When light excites a magnesium atom from $3s^2$ to the singlet $3s3p$ level, its electrons oscillate along the field. Two approximate methods, time-dependent Hartree-Fock (TDHF) and configuration interaction singles (CIS), each give the transition's matrix elements of position and of momentum, here in a nearly complete basis. The figure turns these elements into oscillations. Their heights measure the strength of the transition, not an actual excursion of the electrons.

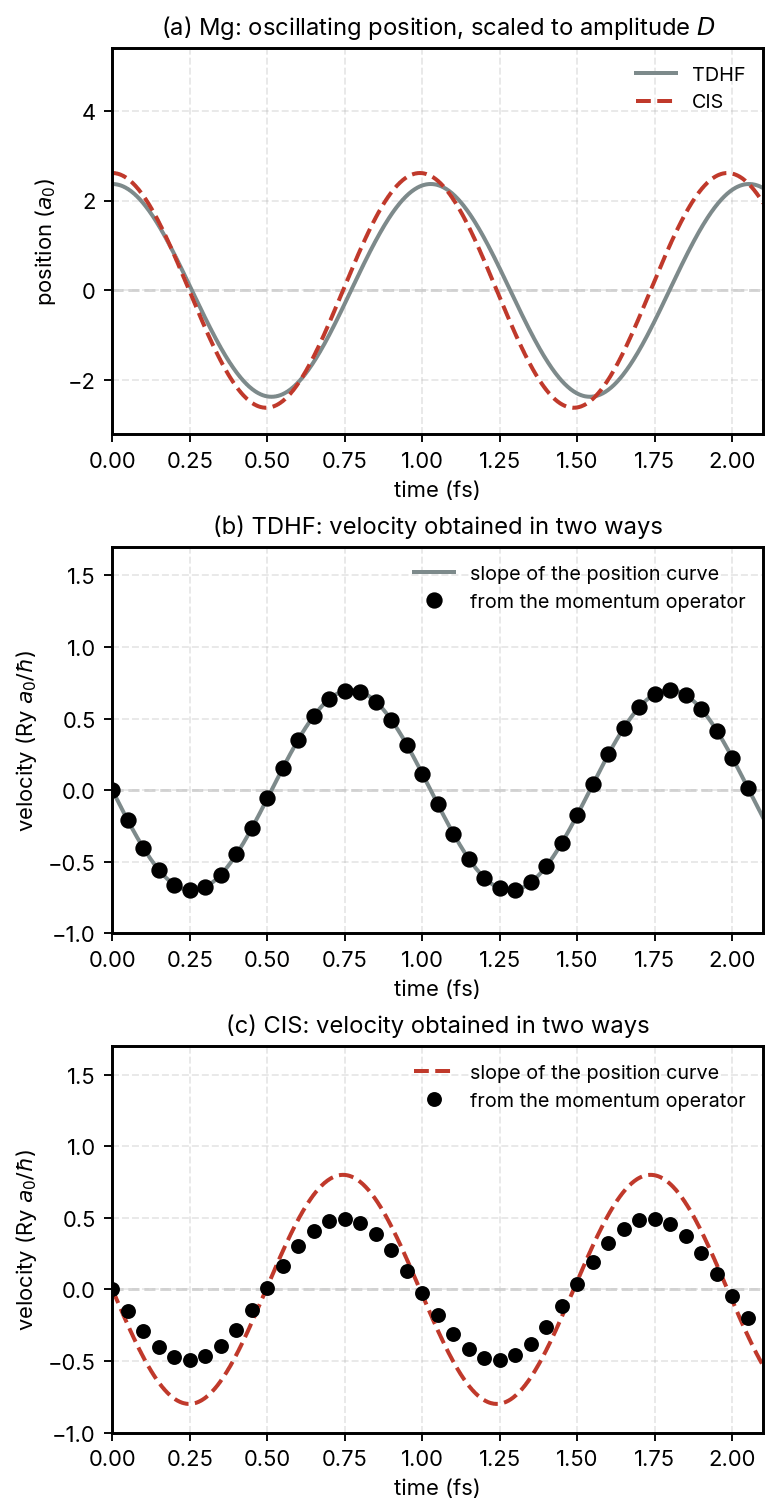

**1. What excitation energy does the grey curve in (a) imply?**

Its second crest after the start lies near 2.06 fs, so one period is about 1.03 fs. Dividing Planck's constant, 4.14 eV fs, by this gives 4.0 eV. The dashed curve runs slightly faster, so CIS puts the energy higher. The real atom, at roughly 4.3 eV, would outpace both.

**2. Can panel (a) predict the black dots in (b)?**

A cosine of amplitude 2.4 $a_0$ and period 1.03 fs has a steepest slope of $2\pi\times2.4/1.03\approx14.6\ a_0$/fs. One unit on the velocity axis is 20.7 $a_0$/fs, so the prediction is 0.71. Compare that with the crests of the dots, which were obtained without using the slope. For exact states the two must agree, because velocity is the rate of change of position. TDHF preserves this link even though its energy is too low: the match shows consistency, not accuracy.

**3. What would the mismatch in (c) do to a predicted absorption spectrum?**

The dots and the dashed curve cross zero together, so only their heights disagree. Absorption strength goes as the square of the velocity amplitude divided by the frequency, and the frequency is common to both. Divide the dashed crest by the dotted one and square the result: the same CIS excitation absorbs about 2.6 times more strongly when computed from position than from momentum. A larger basis would not remove this disagreement.

**4. From CIS to TDHF, the position amplitude shrinks while the dots rise. How can one missing ingredient do both?**

TDHF adds de-excitation amplitudes $Y$ to the excitation amplitudes $X$ that CIS keeps. A de-excitation swaps the roles of the initial and final orbitals. The position element is unchanged by the swap, but the momentum element changes sign. Position therefore sees $X+Y$ and momentum sees $X-Y$, so to lowest order $Y$ pushes the two in opposite directions.

The periods in (a) barely differ because $Y$ alters the energy only at second order, whereas it alters both matrix elements at first order. Here the squared amplitudes in $Y$ add up to just 0.014, but $Y$ itself has length $\sqrt{0.014}\approx0.12$. A small error in the energy can thus accompany a large one in the strength.